\section*{Failure probability after burn-in of a Weibull population}

\textbf{Student.} Burn-in puts DRAM peripheral oxides under stress before they are shipped. Stress consumes oxide life. So the shipped oxides must fail sooner than fresh ones, and burn-in must raise the failure probability.

\textbf{Lecturer.} Your second sentence concerns one oxide and your conclusion concerns a population. The two are separated by the removal of the units that fail during burn-in. To see which effect wins, we need premises.

First, the peripheral oxide of one chip is one unit, and it fails at its first breakdown. Its endurance $T$ is the time to failure when a new unit runs at use conditions throughout. Across the population, $T$ follows a Weibull law with slope $b>0$ and scale $\eta>0$:
\begin{equation}
F(t)=P(T\le t)=1-\exp\left[-\left(\frac{t}{\eta}\right)^{b}\right],\qquad t\ge 0 .
\label{eq:weibull}
\end{equation}
Second, stress speeds up the ageing clock of every unit by the same constant factor $A>0$. A unit fails when its accumulated age, counted in use time, reaches its own $T$. Third, burn-in removes all units that have failed by its end and changes the others in no way except by adding age.

\textbf{Student.} Why is $b$ called a slope?

\textbf{Lecturer.} Rearrange (\ref{eq:weibull}) to $-\ln(1-F)=(t/\eta)^b$ and take the natural logarithm again:
\begin{equation}
\ln[-\ln(1-F)]=b\ln t-b\ln\eta ,
\end{equation}
where $t$ and $\eta$ are numbers in the same time unit. Plotted against $\ln t$, the left side is a straight line of slope $b$.

\textbf{Student.} And the stress time? You cannot put hours at a high voltage into a formula for hours at the use voltage.

\textbf{Lecturer.} The second premise converts them. A burn-in of duration $t_s$ adds the age
\begin{equation}
t_b=A\,t_s .
\label{eq:tb}
\end{equation}
The premise also fixes the distribution under stress. A unit kept at stress fails at the time $T/A$, so
\begin{equation}
P\left(\frac{T}{A}\le t_s\right)=P(T\le A t_s)
=1-\exp\left[-\left(\frac{t_s}{\eta/A}\right)^{b}\right].
\end{equation}
This is a Weibull law with the same slope $b$ and the scale $\eta/A$. Stress shifts the line in the Weibull plot and keeps its slope.

\subsection*{The survivors}

\textbf{Student.} Then the failures after burn-in are those with $T$ between $t_b$ and $t_b+t$. Their probability is $F(t_b+t)-F(t_b)$, and we are done.

\textbf{Lecturer.} That difference is the share of the units that \emph{entered} burn-in. A customer receives survivors, so the probability must be conditioned on $T>t_b$. Call it $Q$:
\begin{equation}
Q(t\,|\,t_b)=\frac{P(t_b<T\le t_b+t)}{P(T>t_b)}
=\frac{F(t_b+t)-F(t_b)}{1-F(t_b)}
=1-\frac{1-F(t_b+t)}{1-F(t_b)} .
\label{eq:cond}
\end{equation}
The denominator is positive, because $1-F(t_b)$ is an exponential. Insert (\ref{eq:weibull}). The quotient of the two exponentials is the exponential of the difference of their exponents:
\begin{equation}
Q(t\,|\,t_b)=1-\exp\left[-\frac{(t_b+t)^b-t_b^{\,b}}{\eta^{b}}\right].
\label{eq:result}
\end{equation}
With $t_b=0$ this returns $F(t)$, the probability without burn-in.

\textbf{Student.} The exponent contains $t_b+t$, which is larger than $t$. That supports me: more age, more failure.

\textbf{Lecturer.} The exponent also contains $-t_b^{\,b}$. The comparison depends on the difference between the exponents with and without burn-in,
\begin{equation}
D=(t_b+t)^b-t_b^{\,b}-t^{\,b},\qquad t>0,\quad t_b>0 .
\end{equation}
The function $1-e^{-y}$ increases strictly with $y$, and $\eta^b$ is positive. Hence $Q(t\,|\,t_b)-F(t)$ has the sign of $D$.

\textbf{Student.} And the sign of $D$? Three powers, and I see no common factor.

\textbf{Lecturer.} Take out $(t_b+t)^b$. With the fractions
\begin{equation}
p=\frac{t}{t_b+t},\qquad q=\frac{t_b}{t_b+t},\qquad p+q=1,
\end{equation}
we get
\begin{equation}
D=(t_b+t)^b\left(1-p^{\,b}-q^{\,b}\right).
\label{eq:factor}
\end{equation}
Both times are positive, so $0<p<1$ and $0<q<1$. Write $p^{\,b}=p\,e^{(b-1)\ln p}$ with $\ln p<0$. For $b<1$ the exponential exceeds 1 and $p^{\,b}>p$. For $b=1$ we have $p^{\,b}=p$. For $b>1$ the exponential is below 1 and $p^{\,b}<p$. The same holds for $q$. Add the two relations and use $p+q=1$:
\begin{equation}
p^{\,b}+q^{\,b}\;
\left\{\begin{array}{ll}
>1, & b<1,\\
=1, & b=1,\\
<1, & b>1,
\end{array}\right.
\qquad\Longrightarrow\qquad
Q(t\,|\,t_b)\;
\left\{\begin{array}{ll}
<F(t), & b<1,\\
=F(t), & b=1,\\
>F(t), & b>1.
\end{array}\right.
\label{eq:cases}
\end{equation}

\textbf{Student.} That shows that $b<1$ is enough for a benefit. You also need it to be necessary.

\textbf{Lecturer.} The three cases cover every $b>0$, and their outcomes exclude one another. If burn-in lowers the probability, the cases $b=1$ and $b>1$ are ruled out, so $b<1$. The condition is therefore necessary and sufficient. It does not involve $\eta$, $t$ or $t_b$, as long as both times are positive. If either time is zero, $D=0$ for every $b$.

\subsection*{What happens to the single oxide}

\textbf{Student.} The algebra is clear, but my first objection stands. No oxide was repaired. How can the probability fall?

\textbf{Lecturer.} Each survivor has indeed lost the age $t_b$, and its remaining life is $T-t_b<T$. What changes is the group. Burn-in removes exactly the units with $T\le t_b$. To see the balance, use the hazard rate, the failure density divided by the surviving share:
\begin{equation}
h(u)=\frac{F'(u)}{1-F(u)}=\frac{d}{du}\left(\frac{u}{\eta}\right)^{b}
=\frac{b\,u^{b-1}}{\eta^{b}},\qquad u>0 .
\end{equation}
The exponent in (\ref{eq:result}) is its integral over the ages passed in service:
\begin{equation}
\Lambda(t\,|\,t_b)=\frac{(t_b+t)^b-t_b^{\,b}}{\eta^{b}}
=\int_{0}^{t}h(t_b+v)\,dv .
\label{eq:hazard}
\end{equation}
A fresh population has $\int_0^t h(v)\,dv$ instead, which converges at $v=0$ because $b>0$. For $b<1$ the hazard rate falls with age, so $h(t_b+v)<h(v)$ at every $v>0$. Burn-in moves the service interval away from the high early hazard. For $b>1$ the hazard rate rises and the same shift does harm. For $b=1$ it is constant and the shift has no effect.

\textbf{Student.} Then with $b<1$ I should burn in for as long as I can.

\textbf{Lecturer.} For the survivors, longer is better:
\begin{equation}
\frac{\partial\Lambda}{\partial t_b}
=\frac{b}{\eta^{b}}\left[(t_b+t)^{b-1}-t_b^{\,b-1}\right]<0
\qquad (b<1).
\label{eq:deriv}
\end{equation}
The falling hazard also gives $\Lambda<t\,h(t_b)$, and $h(t_b)$ tends to zero as $t_b$ grows. So $Q$ can be brought below any positive target. The price is the share $F(t_b)$ lost in burn-in, which tends to 1 in the same limit. Rearranging (\ref{eq:cond}) gives the account for the units that entered:
\begin{equation}
F(t_b+t)=F(t_b)+\left[1-F(t_b)\right]Q(t\,|\,t_b).
\label{eq:account}
\end{equation}
The left side exceeds $F(t)$ for every $b>0$. Burn-in followed by service breaks more of the original units than service alone. For $b<1$ it lowers the failure probability of a shipped unit, while the total number of expected breakdowns rises.

\textbf{Student.} So my intuition was right about the total.

\textbf{Lecturer.} Yes. It answered the question about units entering burn-in, and (\ref{eq:result}) answers the question about units leaving it.

\subsection*{Two tempting shortcuts}

\textbf{Student.} Could I treat the survivors as a new Weibull population, with the same slope and a larger $\eta$, and restart the clock at shipment?

\textbf{Lecturer.} Test that with the local slope of the Weibull plot in the service time $t$:
\begin{equation}
m(t)=\frac{d\ln\Lambda}{d\ln t}
=\frac{b\,t\,(t_b+t)^{b-1}}{(t_b+t)^b-t_b^{\,b}} .
\label{eq:slope}
\end{equation}
As $t\to0$, the denominator approaches $b\,t_b^{\,b-1}t$, and so does the numerator, so $m\to1$. As $t\to\infty$ at fixed $t_b$, divide both by $t^{\,b}$. The numerator tends to $b$ and the denominator to 1, so $m\to b$. For $b\ne1$ the slope is not constant, and no Weibull law with the clock restarted at shipment reproduces (\ref{eq:result}) at all $t$. The age $t_b$ has to stay in the formula.

\textbf{Student.} Second shortcut. Suppose the oxide has an early-failure mode with slope below 1 and a wear-out mode with slope above 1. Can I quote the rule for the early mode and forget the other?

\textbf{Lecturer.} That changes the first premise. Let the modes have independent endurances, with slopes $b_1<1<b_2$ and scales $\eta_1,\eta_2$, and let the same $A$ apply to both. A unit survives if both modes survive, so the survival probabilities multiply and the exponents add. Burn-in then changes the total exponent by
\begin{equation}
\Delta\Lambda=\frac{D_1}{\eta_1^{\,b_1}}+\frac{D_2}{\eta_2^{\,b_2}},
\qquad D_1<0<D_2 ,
\end{equation}
where $D_i$ is $D$ with $b=b_i$. The sign now depends on the scales and the times as well. The three-way rule (\ref{eq:cases}) belongs to a population with one Weibull law.

\subsection*{Slope one half}

\textbf{Student.} Back to one law, then. Our early-failure slope is one half. I do not know $\eta$, though, so the formula gives me no number.

\textbf{Lecturer.} You can replace $\eta$ by the failure probability $F_0=F(t)$ of units without burn-in over the same service time. From (\ref{eq:weibull}), $(t/\eta)^b=-\ln(1-F_0)$. Set $x=t_b/t$ and take $t^{\,b}$ out of the exponent in (\ref{eq:result}):
\begin{equation}
Q=1-(1-F_0)^{r},\qquad r=(1+x)^b-x^b .
\label{eq:practical}
\end{equation}
The number $r$ is the factor by which burn-in multiplies the exponent. For $b=1/2$,
\begin{equation}
r=\sqrt{1+x}-\sqrt{x}=\frac{1}{\sqrt{1+x}+\sqrt{x}} ,
\end{equation}
where the second form follows on multiplying and dividing by $\sqrt{1+x}+\sqrt{x}$.

From the common value $r=1$ at $x=0$, the curve for $b=1/2$ falls, the one for $b=1$ stays level and the one for $b=3/2$ rises. Plotted is the factor $r$ of (\ref{eq:practical}) against $x=t_b/t$, with the slope $b$ held fixed along each curve. For $b=1/2$ the fall is steepest at small $x$, so each further addition to the burn-in lowers the exponent by less.

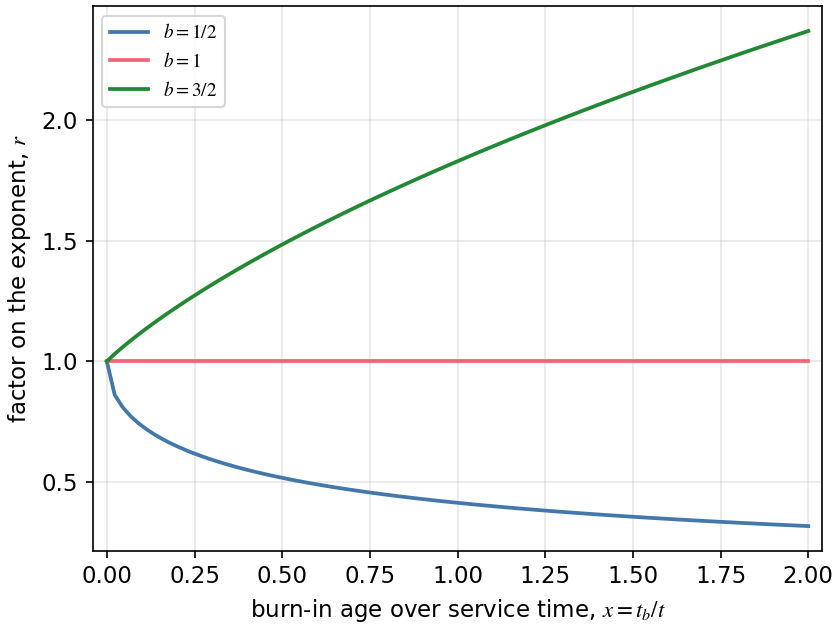

\textbf{Student.} I would rather choose $r$ and find the burn-in.

\textbf{Lecturer.} Take $0<r<1$, write $\sqrt{1+x}=r+\sqrt{x}$ and square. The $x$ on both sides cancels, leaving $1=r^2+2r\sqrt{x}$, so
\begin{equation}
x=\left(\frac{1-r^2}{2r}\right)^{2}.
\label{eq:inverse}
\end{equation}
This $x$ satisfies the original equation too, since $r+\sqrt{x}=(1+r^2)/(2r)$ is positive and its square is $1+x$. Halving the exponent, $r=1/2$, requires $x=9/16$.

\subsection*{Numerical illustration}

\textbf{Student.} Give me a case with numbers, and include the units lost in burn-in.

\textbf{Lecturer.} Take a model population of DRAM peripheral oxides with slope $b=$ 0.5. The service time is $t=$ 3 × 10⁸ s and the burn-in lasts $t_s=$ 10⁵ s. Two parameters are assumed: an acceleration factor $A=$ 2000, and a failure probability without burn-in of $F_0=$ 0.1\,\% over the service time.

By (\ref{eq:tb}), the burn-in is equivalent to $t_b=$ 2.00 × 10⁸ s of use, so $x=$ 0.667. Equation (\ref{eq:practical}) then gives $r=$ 0.474 and
\begin{center}
\begin{tabular}{ll}
Share lost in burn-in, $F(t_b)$ & 0.0817\,\% \\
Survivors failing in service, $Q(t\,|\,t_b)$ & 0.0475\,\% \\
Entering units failing in total, $F(t_b+t)$ & 0.129\,\% \\
Units failing in service without burn-in, $F_0$ & 0.1\,\%
\end{tabular}
\end{center}

\textbf{Student.} So a shipped unit has 0.475 times the failure probability of a unit without burn-in, while the total in the third row is above $F_0$.

\textbf{Lecturer.} Both follow from the slope below 1 and from (\ref{eq:account}). By (\ref{eq:inverse}), a burn-in of 84375 s would already halve the exponent in this model, and the chosen one is longer.